**Density-based monolayers and growth per cycle: a worked chain ending with ZnO**

In atomic layer deposition, growth per cycle is a thickness. Dividing it by a monolayer thickness turns it into a fraction, whose meaning depends on how the monolayer is defined. The problems below build a definition from density, relate it to the layers of a crystal, and apply both to wurtzite ZnO.

Conventions:
- g is the growth per cycle (GPC), the thickness gained in one full cycle.
- ρ is the mass density, M the molar mass of one formula unit and N_A the Avogadro constant.
- A formula unit of ZnO is one Zn atom plus one O atom.
- All areal densities count formula units per area of a flat substrate.

**Problem 1. From thickness to a count**

A film of uniform density ρ grows by g in each cycle. How many formula units does one cycle add per unit area?

**Solution**

The mass of one formula unit is M/N_A. The number of formula units per volume is therefore

n = ρ N_A / M.

On an area A, one cycle adds the volume A g, which holds n A g formula units. Division by A gives the count per area and cycle:

q = n g = ρ N_A g / M.

This count needs no picture of a monolayer. It rests on the thickness gain and the film density.

**Problem 2. The cube as a monolayer**

Define a monolayer as a layer of thickness h in which each formula unit occupies a square of side h. The layer must have the number density n of the solid. Find h, the areal density σ of the monolayer, and the fraction θ of a monolayer grown per cycle.

**Solution**

One formula unit per square of side h means σ = h⁻². A layer of thickness h and number density n also holds n h formula units per area. The two expressions must agree:

h⁻² = n h, so h³ = 1/n.

With n from Problem 1,

h = (M / (ρ N_A))^(1/3) and σ = h⁻² = (ρ N_A / M)^(2/3).

The fraction grown per cycle is the added count divided by the count in a full monolayer:

θ = q/σ = (g/h³) h² = g/h.

So the ratio of two thicknesses equals the ratio of two counts, provided that h and q use the same density. The derivation compares amounts of material and does not say where the added units sit. A value θ = 1/2 means half the material of a monolayer; it does not by itself mean that half of the surface is covered.

**Problem 3. Cubic crystals and their planes**

(a) A cubic crystal has Z formula units in a cell of edge a. Find h.

(b) A crystal is divided into parallel layers of equal thickness d, each with the same number of formula units per area. How many density-based monolayers does one such layer contain?

(c) Apply both results to the (001) layers of a rock-salt crystal.

**Solution**

(a) The cell volume a³ holds Z formula units, so n = Z/a³ and

h = n^(−1/3) = a / Z^(1/3).

(b) A layer of thickness d holds

σ_d = n d = d/h³

formula units per area. Relative to the monolayer density σ = h⁻² this is

σ_d / σ = d/h.

One crystal layer thus contains d/h density-based monolayers. Growth expressed in crystal layers per cycle is g/d, which differs from θ = g/h by the factor h/d.

(c) In the rock-salt structure, cations and anions alternate on a simple cubic grid of spacing a/2. The cell of edge a contains eight grid sites, four of them cations, so Z = 4 and h = a/4^(1/3). Successive (001) planes lie d = a/2 apart, and each holds two cations and two anions per area a². The ratio is

h/d = 2/4^(1/3) = 2^(1/3) = 1.26.

The density-based monolayer is thicker than the plane spacing. The count confirms part (b): σ_d = 2/a², and n d = (4/a³)(a/2) gives the same value.

**Problem 4. The wurtzite cell and half its c axis**

The wurtzite cell has two basal edges of length a at 120° to each other and an edge c perpendicular to them. It contains two formula units. Find h and compare it with c/2.

**Solution**

The basal parallelogram has the area a² sin 120° = (√3/2) a². The cell volume is

V = (√3/2) a² c.

With two formula units per cell, each occupies V/2, and

h = (V/2)^(1/3) = (√3 a² c / 4)^(1/3).

Along the c axis, the two cations of the cell lie at heights 0 and c/2. The two anions are displaced from them by one common height, so they too are c/2 apart. A slab of thickness c/2 can therefore be chosen to hold one cation plane and one anion plane, with one formula unit per basal parallelogram. Its areal density is

σ_c = 2 / (√3 a²).

This slab is a crystal layer in the sense of Problem 3, with d = c/2. The comparison with h follows from the cube of their ratio:

(h / (c/2))³ = (√3 a² c / 4)(8/c³) = 2√3 a²/c².

Hence

h / (c/2) = (2√3 a²/c²)^(1/3).

The two thicknesses coincide when c/a = (2√3)^(1/2) = 1.861. For a smaller axial ratio h exceeds c/2, and for a larger one it is below c/2.

**Problem 5. A film less dense than the crystal**

A film has the composition of the reference crystal but the density f ρ, where ρ is the crystal density and f lies between 0 and 1. Its thickness grows by g per cycle. Express the growth in monolayers of the film itself and in monolayers of the crystal. What changes if the areal mass gain per cycle is known instead of the thickness?

**Solution**

The film's number density is f/h³, where h belongs to the crystal. The film's own monolayer thickness follows from Problem 2 with the density f ρ:

h_f = h f^(−1/3).

In its own monolayers the film grows by

θ_own = g/h_f = f^(1/3) g/h.

The number of formula units added per area is q = f g/h³. Counted in monolayers of the crystal, with areal density h⁻², this becomes

θ_ref = q h² = f g/h.

Both fractions describe the same count q, because θ_own h_f⁻² = θ_ref h⁻². A reported fraction therefore needs its reference density.

If the areal mass gain per cycle is μ, the count is q = μ N_A / M, and

θ_ref = μ N_A h² / M.

The film density has dropped out. For a film of known composition, the mass gain gives the count directly, whereas the thickness gain needs the film density as well.

**Problem 6. Wurtzite ZnO**

The compiled room-temperature lattice constants of wurtzite ZnO are a = 3.25 Å and c = 5.207 Å (arXiv:1206.3780). The atomic masses are 65.38 amu for Zn and 15.999 amu for O. In this exercise, a ZnO film gains 36 nm in 200 cycles, with the same gain in each cycle.

(a) Find the crystal density, h and σ, and compare h with c/2.

(b) For a film of crystal density, find the fraction of a monolayer grown per cycle and the number of formula units added per area.

(c) Express the same growth in layers of thickness c/2. What error follows from multiplying that number by h⁻²?

(d) Repeat the count for an assumed relative film density f = 0.9.

**Solution**

(a) Two formula units in the cell volume V of Problem 4 give the density

ρ = 2M/(N_A V) = 5.67 g/cm³.

The density-based monolayer then has

h = (M/(ρ N_A))^(1/3) = 2.877 Å,
σ = h⁻² = 1.21 × 10¹⁵ cm⁻².

Half the c axis is c/2 = 2.603 Å, and the ratio is h/(c/2) = 1.105. The sign of the difference agrees with Problem 4: the axial ratio c/a = 1.602 lies below the value at which the two thicknesses coincide.

The ratio h/(c/2) is plotted against the axial ratio c/a, the only parameter of the wurtzite cell on which it depends. It falls with increasing c/a and passes through 1 at c/a = 1.861. ZnO lies to the left of this crossing, where the density-based monolayer is thicker than half the c axis.

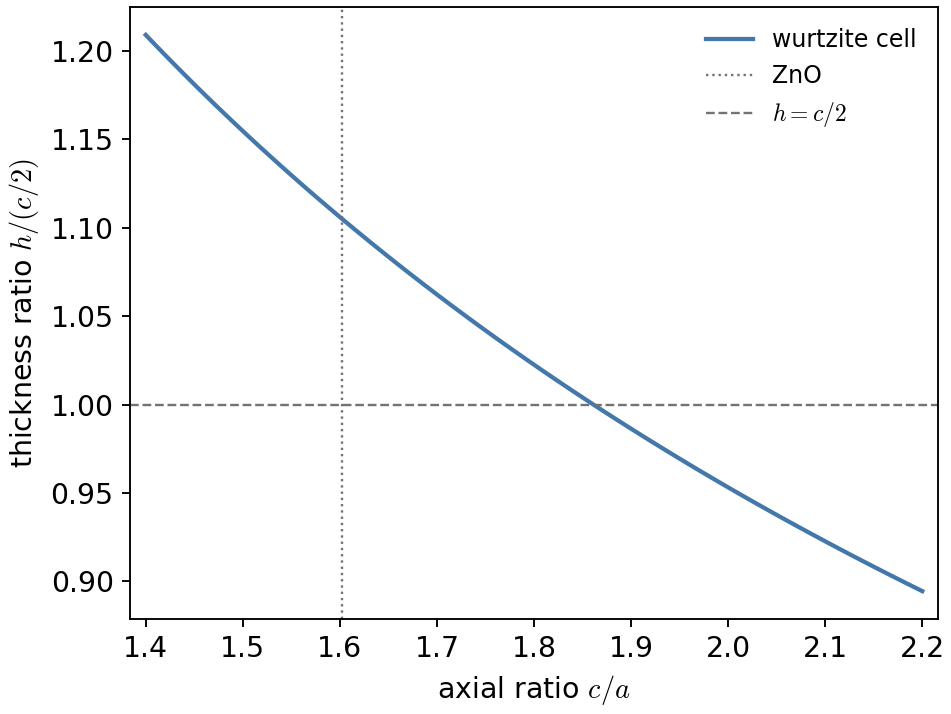

The areal densities differ in the same proportion. A layer of thickness c/2 holds σ_c = 1.09 × 10¹⁵ cm⁻², which is 0.905 of a density-based monolayer.

(b) The growth per cycle is the total gain divided by the number of cycles:

g = 1.80 Å.

The fraction of a monolayer per cycle is

θ = g/h = 0.626.

One cycle adds

q = θ h⁻² = g/h³ = 7.56 × 10¹⁴ cm⁻²

formula units, and the same number of Zn atoms. The material of one density-based monolayer takes h/g = 1.60 cycles.

(c) In layers of thickness c/2, the growth per cycle is

g/(c/2) = 0.691.

This number is larger than θ because the unit of thickness is smaller. If the c axis is normal to the substrate, it is the number of crystal layers added per cycle, averaged over the area. Its matching areal density is σ_c, and the product returns the count of part (b):

(g/(c/2)) σ_c = g/h³.

Multiplying by h⁻² instead mixes the two conventions. The result is too large by the factor h/(c/2), an excess of 10.5 percent.

| Unit of growth | Thickness (Å) | Formula units per cm² | Units grown per cycle |
|---|---|---|---|
| Density-based monolayer | 2.877 | 1.21 × 10¹⁵ | 0.626 |
| Half the c axis | 2.603 | 1.09 × 10¹⁵ | 0.691 |

In each row, the product of the last two columns is the same q, apart from rounding.

(d) With the assumed f, the film's own monolayer thickness is h_f = 2.980 Å. The growth per cycle is

θ_own = g/h_f = 0.604

in monolayers of the film, and

θ_ref = f g/h = 0.563

in monolayers of the crystal. The count falls to q = f g/h³ = 6.80 × 10¹⁴ cm⁻², and the areal mass gain per cycle is μ = f ρ g = 9.19 × 10⁻⁸ g/cm². Inserting this μ into the mass formula of Problem 5 returns θ_ref. These values belong to the model film with the assumed density.

For wurtzite ZnO, g/h and g/(c/2) are thus two descriptions of one growth rate. For a film of crystal density, each gives the correct number of formula units when it is paired with its own areal density: h⁻² for the density-based monolayer and 2/(√3 a²) for half the c axis.